# Nonadiabatic small-polaron hopping mobility

## Statement

Electron polarons hop between nearest neighbours of a simple cubic lattice with site spacing $a$. Their mobility, taken as a positive magnitude, is

$$
\mu=\frac{e a^2}{kT}\,W,\qquad
W=\frac{J^2}{\hbar}\sqrt{\frac{\pi}{4E_a kT}}\;e^{-E_a/kT},\qquad E_a=\frac{E_p}{2}.
$$

**Conventions.** $W$ is the hopping rate to one given neighbour, and $e>0$. The transfer term of the Hamiltonian is $-J\sum_{\langle ij\rangle}(c_i^\dagger c_j+c_j^\dagger c_i)$. The polaron binding energy $E_p>0$ is the energy gained when the lattice relaxes around a carrier held on one site. Also $\beta=1/kT$.

**Premises.**

- The carriers are dilute, so the neighbouring site is empty and carriers do not interact.
- The lattice is harmonic, and each site carries its own independent set of modes, to which a carrier on that site couples linearly.
- $J$ is small enough for second order in $J$ to give the rate, and the lattice equilibrates between hops.
- For every coupled phonon frequency $\omega$, both $(\hbar\omega/kT)^2$ and $(E_a/kT)(\hbar\omega/kT)^2/48$ are small compared with 1. Route B derives this condition.
- Coherent band motion of the polaron is left out.

**Temperature dependence.** Since $\mu\propto\beta^{3/2}e^{-\beta E_a}$,

$$
-\frac{d\ln\mu}{d\beta}=E_a-\frac{3}{2}kT .
$$

The slope of $\ln\mu$ against $1/kT$ thus gives an energy smaller than $E_a$ by $3kT/2$. The mobility rises with temperature as long as $kT<2E_a/3$.

## Isotropic estimate with a rutile TiO₂ spacing

The model replaces the tetragonal crystal by a cubic lattice. Its spacing is set equal to the rutile lattice translation $c$ = 2.95889 Å (compiled value, Burdett 1987), and this spacing is kept at both temperatures below. The remaining parameters are assumed: $J$ = 5 meV, $E_p$ = 0.4 eV, and coupled phonon energies close to $\hbar\omega_0$ = 20 meV. Hence $E_a$ = 0.200 eV. The results belong to this model.

| Quantity | $T$ = 300 K | $T$ = 400 K |
|---|---|---|
| $E_a/kT$ | 7.74 | 5.80 |
| $W$ (s⁻¹) | 2.04 × 10⁸ | 1.22 × 10⁹ |
| $a^2W$ (cm² s⁻¹) | 1.79 × 10⁻⁷ | 1.07 × 10⁻⁶ |
| $\mu$ (cm² V⁻¹ s⁻¹) | 6.92 × 10⁻⁶ | 3.11 × 10⁻⁵ |
| $W_L/W$ (route B) | 1.11 | 1.05 |

The last row compares $W$ with the rate $W_L$, which keeps the quantum statistics of the phonons.

## Route A: level crossings of a classical lattice, and drift in a field

**1. The energy gap.** Let $x_{i\lambda}$ be the coordinate of mode $\lambda$ at site $i$, with mass $m_\lambda$ and frequency $\omega_\lambda$. A carrier on site $i$ adds the energy $-\sum_\lambda A_\lambda x_{i\lambda}$. Minimising this together with the elastic energy $\frac12 m_\lambda\omega_\lambda^2x_{i\lambda}^2$ gives the displacement $A_\lambda/(m_\lambda\omega_\lambda^2)$ and

$$
E_p=\sum_\lambda\frac{A_\lambda^2}{2m_\lambda\omega_\lambda^2}.
$$

With the carrier on site 1, the energy needed to move it to site 2 at fixed lattice coordinates is

$$
X=\sum_\lambda A_\lambda(x_{1\lambda}-x_{2\lambda}).
$$

**2. Its thermal distribution.** The modes at site 1 fluctuate about their displaced positions, and those at site 2 about zero. Each coordinate has the classical variance $kT/(m_\lambda\omega_\lambda^2)$. Therefore $X$ is Gaussian with

$$
\langle X\rangle=2E_p,\qquad
\langle X^2\rangle-\langle X\rangle^2=2kT\sum_\lambda\frac{A_\lambda^2}{m_\lambda\omega_\lambda^2}=4E_pkT .
$$

Its probability density at the crossing $X=0$ is

$$
p(0)=\frac{1}{\sqrt{8\pi E_pkT}}\exp\!\left[-\frac{(2E_p)^2}{8E_pkT}\right]
=\frac{e^{-E_p/2kT}}{\sqrt{8\pi E_pkT}} .
$$

The activation energy is thus $E_p/2$.

**3. Transfer in one passage.** Near a crossing at $t=0$ put $X=vt$ with constant $v=\dot X$. First-order perturbation theory in $J$ gives the transfer probability

$$
P(v)=\frac{J^2}{\hbar^2}\left|\int_{-\infty}^{\infty}e^{ivt^2/2\hbar}\,dt\right|^2
=\frac{J^2}{\hbar^2}\,\frac{2\pi\hbar}{|v|}
=\frac{2\pi J^2}{\hbar|v|}.
$$

**4. The rate.** In a classical harmonic lattice, positions and velocities are independent at equal times. If $f(v)$ is the normalised distribution of $\dot X$, passages with velocity in $dv$ occur at the rate $p(0)f(v)|v|\,dv$. Passages in both directions can transfer the carrier. Adding their probabilities gives

$$
W=p(0)\int_{-\infty}^{\infty}f(v)\,|v|\,\frac{2\pi J^2}{\hbar|v|}\,dv
=\frac{2\pi J^2}{\hbar}\,p(0)
=\frac{J^2}{\hbar}\sqrt{\frac{\pi}{2E_pkT}}\;e^{-E_p/2kT}.
$$

The speed cancels, and with it the phonon frequency. Inserting $E_p=2E_a$ gives the stated $W$.

**5. Drift.** An electric field $F$ along a cube axis lowers the final site energy by $\Delta=eFa$ for a hop along the electric force, and raises it by $\Delta$ for the reverse hop. The mean gap becomes $2E_p\mp\Delta$ and its variance is unchanged. The two rates are

$$
W_\pm=\frac{J^2}{\hbar}\sqrt{\frac{\pi}{2E_pkT}}\,
\exp\!\left[-\frac{(2E_p\mp\Delta)^2}{8E_pkT}\right]
=W\left(1\pm\frac{\Delta}{2kT}+O(\Delta^2)\right).
$$

Hops perpendicular to the field carry no drift. To first order in $F$, the drift speed is

$$
v_d=a(W_+-W_-)=aW\,\frac{eFa}{kT},
$$

so $\mu=v_d/F=ea^2W/kT$. $\blacksquare$

**Size of the nonadiabaticity parameter.** If the coupled frequencies lie close to $\omega_0$, the variance of $\dot X$ is $\omega_0^2$ times that of $X$, that is, $u^2=4E_pkT\,\omega_0^2$. The transfer probability at $|v|=u$ is

$$
\eta=\frac{2\pi J^2}{\hbar u}=\frac{\pi J^2}{\hbar\omega_0\sqrt{E_pkT}} .
$$

In the model at 300 K, $\eta$ = 0.0386. For a linear sweep with constant coupling, the Landau–Zener formula replaces $P$ by $1-e^{-2\pi J^2/\hbar|v|}$. Averaging it over the same passages multiplies the first-order rate by 0.935.

## Route B: displaced quantum oscillators, and diffusion

**1. Removing the linear coupling.** In quantum form the Hamiltonian is

$$
H=\sum_{i\lambda}\hbar\omega_\lambda\left[b_{i\lambda}^\dagger b_{i\lambda}+g_\lambda n_i(b_{i\lambda}+b_{i\lambda}^\dagger)\right]
-J\sum_{\langle ij\rangle}(c_i^\dagger c_j+c_j^\dagger c_i),
$$

up to the zero-point energy, with $n_i=c_i^\dagger c_i$. Transform every operator as $O\to e^SOe^{-S}$ with $S=\sum_{i\lambda}g_\lambda n_i(b_{i\lambda}^\dagger-b_{i\lambda})$. This replaces $b_{i\lambda}$ by $b_{i\lambda}-g_\lambda n_i$. For one carrier, $n_i^2=n_i$, and the first sum becomes

$$
\sum_{i\lambda}\hbar\omega_\lambda b_{i\lambda}^\dagger b_{i\lambda}-E_p\sum_i n_i,
\qquad E_p=\sum_\lambda\hbar\omega_\lambda g_\lambda^2 .
$$

A hop from site 1 to site 2 now carries the factor $B=D_2D_1^\dagger$, where $D_i=\exp[\sum_\lambda g_\lambda(b_{i\lambda}^\dagger-b_{i\lambda})]$.

**2. The correlation function.** Let $N_\lambda=1/(e^{\beta\hbar\omega_\lambda}-1)$. For one mode, combining the two exponentials and averaging over the thermal state gives

$$
\langle D^\dagger(t)D(0)\rangle
=\exp\{-g_\lambda^2[(2N_\lambda+1)(1-\cos\omega_\lambda t)+i\sin\omega_\lambda t]\}.
$$

Both sites contribute this same factor. Hence $\langle B^\dagger(t)B(0)\rangle=e^{\phi(t)-\phi(0)}$ with

$$
\phi(t)=2\sum_\lambda g_\lambda^2\left[(N_\lambda+1)e^{-i\omega_\lambda t}+N_\lambda e^{i\omega_\lambda t}\right].
$$

The mean $\langle B\rangle=e^{-\phi(0)/2}$ describes coherent transfer. The fluctuation $B-\langle B\rangle$ causes hopping, and the golden rule gives

$$
W=\frac{J^2}{\hbar^2}e^{-\phi(0)}\int_{-\infty}^{\infty}\left[e^{\phi(t)}-1\right]dt .
$$

The coupling-weighted spectrum $\sum_\lambda g_\lambda^2\,\delta(\omega-\omega_\lambda)$ is taken as a smooth density that vanishes outside an interval of positive frequencies. Then $\phi(t)$ decays faster than any power of $1/|t|$, uniformly in any strip of finite width parallel to the real axis, and the integral converges.

**3. Shifting the path.** Put $t=\tau-i\hbar\beta/2$. The integrand is analytic and its ends vanish, so the integral is unchanged. Both exponentials in $\phi$ acquire the same weight:

$$
\phi\!\left(\tau-\frac{i\hbar\beta}{2}\right)=\psi(\tau)
=2\sum_\lambda g_\lambda^2\frac{\cos\omega_\lambda\tau}{\sinh(\beta\hbar\omega_\lambda/2)} .
$$

Since $\coth x-1/\sinh x=\tanh(x/2)$,

$$
\phi(0)-\psi(0)=2\sum_\lambda g_\lambda^2\tanh\frac{\beta\hbar\omega_\lambda}{4}.
$$

**4. Strong coupling.** For a continuous spectrum, $|\psi(\tau)|<\psi(0)$ at every $\tau\neq0$. When $\psi(0)$ is large at fixed spectral shape, Laplace's method uses the expansion

$$
\psi(\tau)=\psi(0)-\tau^2\sum_\lambda\frac{g_\lambda^2\omega_\lambda^2}{\sinh(\beta\hbar\omega_\lambda/2)}+O(\tau^4).
$$

Away from $\tau=0$, the bound $|e^\psi-1|\le|\psi|e^{|\psi|}$ makes the contribution exponentially smaller than the peak. The leading rate is

$$
W_L=\frac{J^2}{\hbar^2}
\left[\frac{\pi}{\sum_\lambda g_\lambda^2\omega_\lambda^2/\sinh(\beta\hbar\omega_\lambda/2)}\right]^{1/2}
\exp\!\left[-2\sum_\lambda g_\lambda^2\tanh\frac{\beta\hbar\omega_\lambda}{4}\right].
$$

**5. High temperature.** Expanding in $\beta\hbar\omega_\lambda$ gives

$$
2g_\lambda^2\tanh\frac{\beta\hbar\omega_\lambda}{4}
=\frac{\beta}{2}\hbar\omega_\lambda g_\lambda^2\left[1-\frac{(\beta\hbar\omega_\lambda)^2}{48}+\dots\right],
\qquad
\frac{g_\lambda^2\omega_\lambda^2}{\sinh(\beta\hbar\omega_\lambda/2)}
=\frac{2kT}{\hbar^2}\hbar\omega_\lambda g_\lambda^2\,[1+\dots].
$$

The leading sums are $E_p/2kT$ and $2E_pkT/\hbar^2$. Therefore

$$
W=\frac{J^2}{\hbar^2}\sqrt{\frac{\pi\hbar^2}{2E_pkT}}\;e^{-E_p/2kT}
=\frac{J^2}{\hbar}\sqrt{\frac{\pi}{4E_akT}}\;e^{-E_a/kT}.
$$

**6. Diffusion.** Along one cube axis, hops of $+a$ and $-a$ each occur at rate $W$. Successive hops are uncorrelated, so $d\langle x^2\rangle/dt=2a^2W$. Comparison with $\langle x^2\rangle=2Dt$ gives $D=a^2W$. The Einstein relation for nondegenerate carriers in thermal equilibrium, $\mu=eD/kT$, yields $\mu=ea^2W/kT$. $\blacksquare$

**The temperature condition.** If the coupled frequencies lie close to $\omega_0$, set $x=\hbar\omega_0/2kT$. Then

$$
\frac{W_L}{W}=\sqrt{\frac{\sinh x}{x}}\;
\exp\!\left[\frac{E_a}{kT}\left(1-\frac{\tanh(x/2)}{x/2}\right)\right].
$$

At $kT=\hbar\omega_0/2$ the bracket multiplying $E_a/kT$ is 0.0758. The ratio therefore grows with $E_a/kT$ even when $kT/\hbar\omega_0$ is fixed, and a bound on $kT/\hbar\omega_0$ alone does not bound the error.

$kT/\hbar\omega_0$ is varied along the horizontal axis of the plot of $W_L/W$, with $\hbar\omega_0$ = 20 meV held fixed and one curve for each of three binding energies $E_p$. All three curves fall towards 1 as the temperature rises, but at any given $kT/\hbar\omega_0$ the ratio is larger for the larger $E_p$.

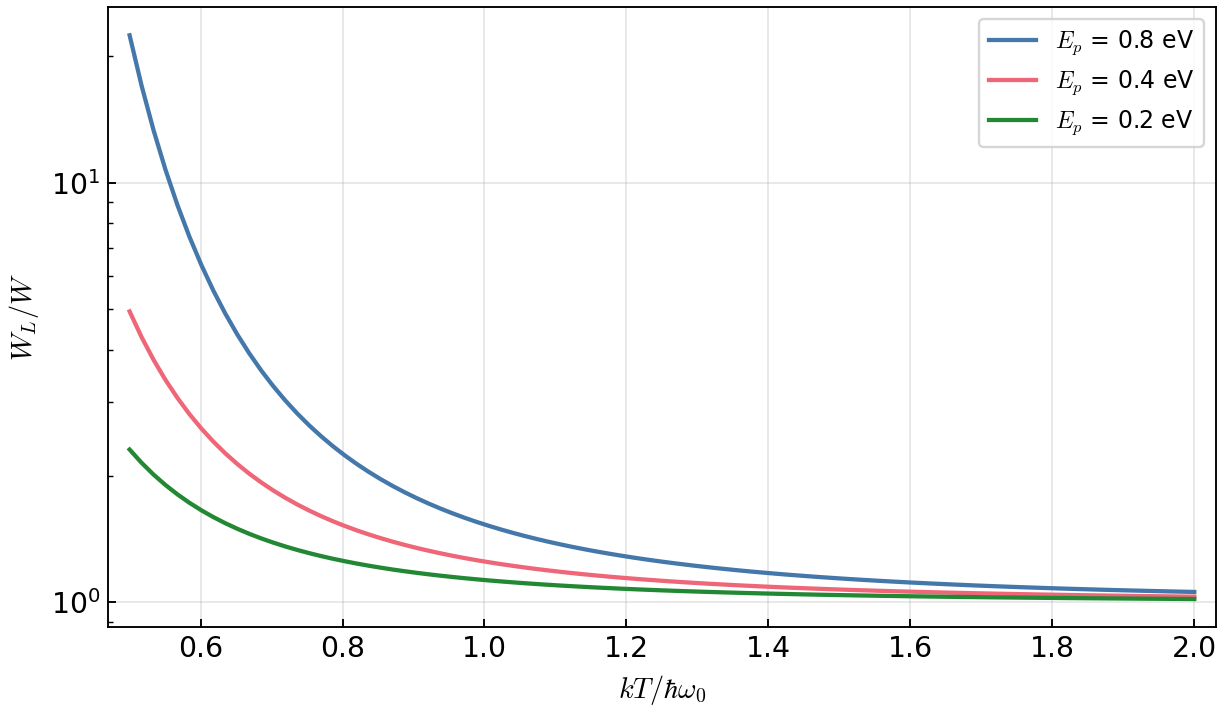

## What each route assumes

Both routes use the premises listed with the statement. Their further assumptions differ.

| Step | Route A | Route B |
|---|---|---|
| Lattice | Classical positions and velocities from the start | Quantum oscillators; the high-temperature limit is taken last |
| Transfer | The gap changes linearly during a passage; interference between passages averages to zero | Golden rule for the fluctuating part of the transfer term |
| Phonon spectrum | Its shape cancels from the rate | Smooth density on an interval of positive frequencies |
| Coupling strength | Enters through the linear-sweep condition | $\psi(0)$ is large, as Laplace's method requires |
| Mobility | Rates in a weak field, to first order in $eFa/kT$ | Uncorrelated hops and the Einstein relation |